# Berry's error-function smoothing of the Stokes jump

When a series whose late terms go as a factorial over a power of a large variable is cut at its least term, the coefficient of the exponentially small term that accompanies it rises across a Stokes line as an error function, at leading order in that variable. We derive this law from Dingle's terminant and then use it to follow the excitation of a swept double quantum dot in time.

## Premises

Let a function $f$ be built from two exponentials, $e^{\phi_+}$ and $e^{\phi_-}$. The difference of the exponents is the **singulant**

$$F=\phi_+-\phi_-=X+iY,\qquad X>0 .$$

Thus $e^{\phi_+}$ is dominant and $e^{\phi_-}$ is subdominant. The **Stokes line** is $Y=0$. Powers take their principal values, and $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-\xi^2}d\xi$.

**P1. Late terms.** The dominant exponential multiplies a series $\sum_n u_n$. From the cut $n=N$ onward, its terms are taken to be

$$u_n=\frac{C}{2\pi i}\,\frac{\Gamma(n+b)}{F^{\,n+b}},\tag{1}$$

with $b$ real and $C$ independent of $n$. Terms proportional to $\Gamma(n+b)/F^n$ take this form by a choice of $C$.

**P2. Meaning of the series.** For $Y<0$, $f$ is the Borel sum of the dominant series plus $CS_-e^{\phi_-}$, with a constant $S_-$. For $Y\ge0$, it is the analytic continuation of this function.

**P3. Path.** The line is crossed at fixed, large $X$, and $N$ is held fixed during the crossing.

The **Stokes multiplier** $S$ is defined by

$$f=e^{\phi_+}\sum_{n<N}u_n+C\,S\,e^{\phi_-}.\tag{2}$$

## Step 1: Cut at the least term

Terms of the form (1) have the ratio $|u_{n+1}/u_n|=(n+b)/|F|$. On the Stokes line they shrink while $n+b<X$ and grow afterwards. We make the least term the first one omitted:

$$M\equiv N+b=X+\delta,\qquad 0\le\delta<1 .\tag{3}$$

## Step 2: Sum the tail

Borel summation inserts $\Gamma(n+b)=\int_0^\infty e^{-w}w^{n+b-1}dw$ and sums under the integral. The tail becomes a geometric series in $w/F$, so its Borel sum is $u_N\Lambda$, where

$$\Lambda(F)=\frac{1}{\Gamma(M)}\int_0^\infty\frac{e^{-w}\,w^{M-1}}{1-w/F}\,dw .\tag{4}$$

This is **Dingle's terminant**, the factor that turns the first omitted term into the whole tail. By P2 and (2),

$$S=S_-+T,\qquad T=\frac{\Gamma(M)\,e^F}{2\pi i\,F^M}\,\Lambda(F)\qquad(Y<0).$$

## Step 3: Continue across the line

The pole of (4) at $w=F$ reaches the integration path when $Y=0$. To continue past this point, substitute $w=Fs$. For $Y<0$ the path in $s$ is a ray in the upper half-plane. Since $\operatorname{Re}(Fs)>0$ between this ray and the positive real axis, Cauchy's theorem lets us lower it onto that axis, with a small detour above $s=1$. On this contour $\mathcal C$,

$$T=\frac{1}{2\pi i}\int_{\mathcal C}\frac{e^{F(1-s)}\,s^{M-1}}{1-s}\,ds .\tag{5}$$

This integral is analytic throughout $X>0$, so it is the continuation that P2 requires.

At $Y=0$ the detour contributes $i\pi$ to the integral, and the remaining principal value is real. Hence $\operatorname{Re}T=1/2$ on the Stokes line.

## Step 4: Remove the pole

Differentiating (5) with respect to $F$ at fixed $M$ brings down a factor $1-s$, which cancels the denominator. What remains is the gamma integral $\int_0^\infty e^{-Fs}s^{M-1}ds=\Gamma(M)/F^M$. Along the path of P3, $dF=i\,dY$, and therefore

$$\frac{\partial T}{\partial Y}=\frac{\Gamma(M)}{2\pi}\,\frac{e^F}{F^M}.$$

The integration constant follows from (4). For $Y<0$ we have $|1-w/F|\ge|Y|/|F|$, so $|\Lambda|\le|F|/|Y|$. Then $T\to0$ as $Y\to-\infty$, and

$$T=\frac{\Gamma(M)}{2\pi}\int_{-\infty}^{Y}\frac{e^{X+iy}}{(X+iy)^M}\,dy .\tag{6}$$

Over the whole line, the integral equals $2\pi/\Gamma(M)$ by Laplace's formula for the reciprocal gamma function, valid for $X>0$ and absolutely convergent for $M>1$. Thus $T$ runs from 0 to 1. The full jump is $Ce^{\phi_-}$, and $S$ is measured in units of it.

## Step 5: Take the limit of large $X$

Set $y=\sqrt{2X}\,\xi$ and $\sigma=Y/\sqrt{2X}$. Equation (6) becomes

$$T=\frac{K}{\sqrt\pi}\int_{-\infty}^{\sigma}e^{h(\xi)}d\xi,\qquad K=\Gamma(M)\,e^X X^{-M}\sqrt{\frac{X}{2\pi}},\tag{7}$$

$$h(\xi)=i\sqrt{2X}\,\xi-M\ln\!\left(1+i\xi\sqrt{2/X}\right).$$

With (3), Stirling's formula gives $K=1+O(1/X)$, and expanding the logarithm gives

$$h=-\xi^2+i\sqrt{\frac2X}\left(\frac23\xi^3-\delta\,\xi\right)+O(1/X).$$

The large phase $\sqrt{2X}\,\xi$ has cancelled because $M-X$ is bounded. The cut at the least term thus leaves a Gaussian.

For $M\ge2$, Bernoulli's inequality gives

$$|e^h|=(1+2\xi^2/X)^{-M/2}\le\frac{1}{1+\xi^2}.$$

This bound is integrable, so dominated convergence allows the limit $X\to\infty$ under the integral. The result is **Berry's smoothing law**:

$$\boxed{S=S_-+\tfrac12\operatorname{erfc}(-\sigma),\qquad \sigma=\frac{\operatorname{Im}F}{\sqrt{2\operatorname{Re}F}}}\tag{8}$$

It holds under P1–P3 and the cut (3), at leading order for large $X$ and fixed $\sigma$. Integrating the next term of $h$ gives the first correction, which is imaginary:

$$T=\tfrac12\operatorname{erfc}(-\sigma)+\frac{i\,e^{-\sigma^2}}{\sqrt{2\pi X}}\left(\delta-\frac23-\frac23\sigma^2\right)+O(1/X).\tag{9}$$

By (8), 84.3% of the jump takes place within $|\sigma|<1$. This interval corresponds to $|\arg F|\lesssim\sqrt{2/X}$, which shrinks to a sharp step as $X\to\infty$.

## Illustration: a swept double quantum dot

### Model

Take one electron shared between two dot states, with tunnel coupling $\Delta/2$ and detuning $\varepsilon=vt$, where $v>0$:

$$H=\frac12\begin{pmatrix}\varepsilon&\Delta\\ \Delta&-\varepsilon\end{pmatrix}.$$

The evolution is unitary and starts in the lower level at $t\to-\infty$. Define $x=\varepsilon/\Delta$ and the large parameter $\lambda=\Delta^2/\hbar v$. The level spacing is $\Delta\sqrt{1+x^2}$, and the phase it accumulates from $t=0$ is

$$Y=\frac\lambda2\left(x\sqrt{1+x^2}+\operatorname{arsinh}x\right).$$

With $\cot\theta=x$ and $0<\theta<\pi$, the adiabatic states are $|+\rangle=(\cos\frac\theta2,\sin\frac\theta2)$ and $|-\rangle=(\sin\frac\theta2,-\cos\frac\theta2)$. Insert $\psi=e^{iY/2}\,(p|+\rangle+q|-\rangle)$ into the Schrödinger equation. With primes for $d/dY$,

$$p'=-ip+gq,\qquad q'=-gp,\qquad g=-\frac{\theta'}{2}=\frac{1}{2\lambda(1+x^2)^{3/2}}.\tag{10}$$

Expand $p$ and $q$ in terms $p_n,q_n\propto\lambda^{-n}$ at fixed $x$. Starting from $p_0=0$ and $q_0=1$,

$$p_{n+1}=ip_n'-igq_n,\qquad q_n'=-gp_n,\tag{11}$$

where $q_n$ vanishes at $t\to-\infty$ for $n\ge1$.

### Late terms

The levels meet at $x=\pm i$. At $x=i$ the phase is $Y=i\pi\lambda/4$, so the singulant that vanishes there is

$$F=X+iY,\qquad X=\frac{\pi\lambda}{4}.$$

As time passes, $X$ stays fixed, as P3 requires, and the Stokes line is crossed at zero detuning.

Near $x=i$, integrating $dY/dx=\lambda\sqrt{1+x^2}$ gives $F\simeq\lambda(1+x^2)^{3/2}/3$, so $g\simeq1/(6F)$. The most singular parts of (11) are then $p_n=-iA_n/F^n$ and $q_n=-A_n/(6nF^n)$, with

$$A_1=\frac16,\qquad A_{n+1}=nA_n\left(1-\frac{1}{36n^2}\right).$$

Euler's product for the sine gives $A_n/\Gamma(n)\to\sin(\pi/6)/\pi=1/(2\pi)$.

At $x=-i$ the mirror singulant $\tilde F=-X+iY$ vanishes, and $g\simeq-1/(6\tilde F)$ reverses the sign of $p_n$. We take as a premise (Darboux's principle) that near the crossing the late terms are the sum of these two singular contributions:

$$p_n\simeq\frac{\Gamma(n)}{2\pi i}\left(\frac1{F^n}-\frac1{\tilde F^n}\right).\tag{12}$$

The first part is (1) with $b=0$, $C=1$, $\phi_+=0$ and $\phi_-=-F$. The initial condition excludes a term proportional to $e^{-iY}$ at early times, so $S_-=0$.

For the mirror part, $\operatorname{Re}\tilde F<0$ implies $|\Lambda(\tilde F)|\le1$. Its tail is therefore at most $Ke^{-X}/\sqrt{2\pi X}$ in modulus, which is of the same order, relative to the jump, as the correction in (9).

### Superadiabatic amplitude

Let $\hat p$ and $\hat q$ be the sums over $n<N$. The normalised vector $(\hat p,\hat q)$ is the lower **superadiabatic state**. The amplitude of the state orthogonal to it is

$$a=\frac{\hat q\,p-\hat p\,q}{\sqrt{|\hat p|^2+|\hat q|^2}}.\tag{13}$$

The numerator equals $\hat q\,(p-\hat p)-\hat p\,(q-\hat q)$. Here $\hat q=1+O(1/\lambda)$ and $\hat p=O(1/\lambda)$, and the late $q_n$ carry an extra factor of order $1/n$. At leading order, $a$ is therefore the tail of $p$:

$$a\simeq e^{-F}\,T-\frac{\Gamma(N)\,\Lambda(\tilde F)}{2\pi i\,\tilde F^N}.\tag{14}$$

For bounded $\sigma$, $x$ is of order $\lambda^{-1/2}$, so $Y\simeq\lambda x=\Delta\,t/\hbar$. For large $X$, (8) then gives the transition history

$$|a|^2\simeq\frac{e^{-2X}}{4}\operatorname{erfc}^2\!\left(-\frac{t}{t_S}\right),\qquad t_S=\sqrt{\frac{\pi\hbar}{2v}} .$$

The time scale $t_S$ is independent of the tunnel coupling. The final value $e^{-2X}=\exp(-\pi\Delta^2/2\hbar v)$ is the Landau–Zener probability.

### Numbers

For the model dot, assume a gap $\Delta$ = 0.04 meV and a sweep rate $v$ = 0.25 meV/ns. Then $\lambda$ = 9.72, $X$ = 7.64 and $N$ = 8. The time scale is $t_S$ = 64.3 ps, and the final probability is 2.33 × 10⁻⁷. At zero detuning, the last retained term $p_7$ from (11) is 0.997 times the estimate (12).

For comparison we solve the Schrödinger equation directly. Eliminating the second component of $\psi$ gives

$$\frac{d^2\psi_1}{dx^2}+\left[\frac{i\lambda}{2}+\frac{\lambda^2}{4}(1+x^2)\right]\psi_1=0 .$$

The solution that starts in the lower level is proportional to $e^{-z/2}\,U(i\lambda/8,1/2,z)$ for $x<0$, where $z=i\lambda x^2/2$ and $U$ is Tricomi's confluent hypergeometric function. Normalised and continued analytically through $x=0$, it supplies $p$ and $q$, and (13) supplies $a$. The table lists moduli of amplitudes in units of $e^{-X}$.

| Detuning (meV) | $\sigma$ | Adiabatic $p$, direct | Superadiabatic $a$, direct | Both tails (14) | Smoothing law (8) |
|---|---|---|---|---|---|
| -0.03 | -2.03 | 54.0 | 0.008 | 0.007 | 0.002 |
| -0.02 | -1.29 | 76.1 | 0.067 | 0.066 | 0.034 |
| -0.01 | -0.63 | 98.8 | 0.150 | 0.148 | 0.187 |
| 0 | 0 | 110.4 | 0.506 | 0.501 | 0.500 |
| 0.01 | 0.63 | 99.5 | 0.863 | 0.863 | 0.813 |
| 0.02 | 1.29 | 75.1 | 0.973 | 0.973 | 0.966 |
| 0.03 | 2.03 | 55.0 | 1.001 | 1.001 | 0.998 |

In the adiabatic basis, the amplitude at zero detuning is 110 times its final value. In the superadiabatic basis it is about half the final value there, and at the listed points it departs from the error function by at most 0.050. This is below $1/\sqrt{2\pi X}$ = 0.14, the scale of the correction in (9) and of the mirror tail. Keeping both through (14), with $T$ from (6) and $\Lambda$ from (4), reduces the largest difference to 0.0055.

The comparison of the superadiabatic amplitude (13) with the smoothing law (8) is extended in the plot to a continuous range of detuning, at fixed $X$ = 7.64 and $N$ = 8. The direct solution oscillates about the error function and climbs as a staircase, with plateaus at zero detuning, where the error function is steepest, and near ±0.013 meV. The points from (14), which keep the full $T$ and the mirror tail, follow the staircase rather than the smooth leading-order curve.

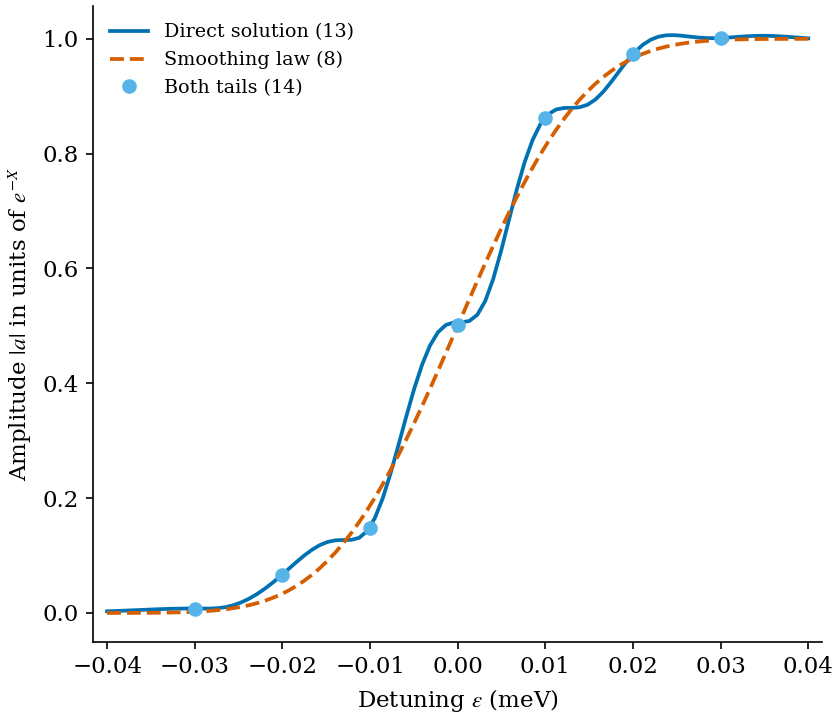

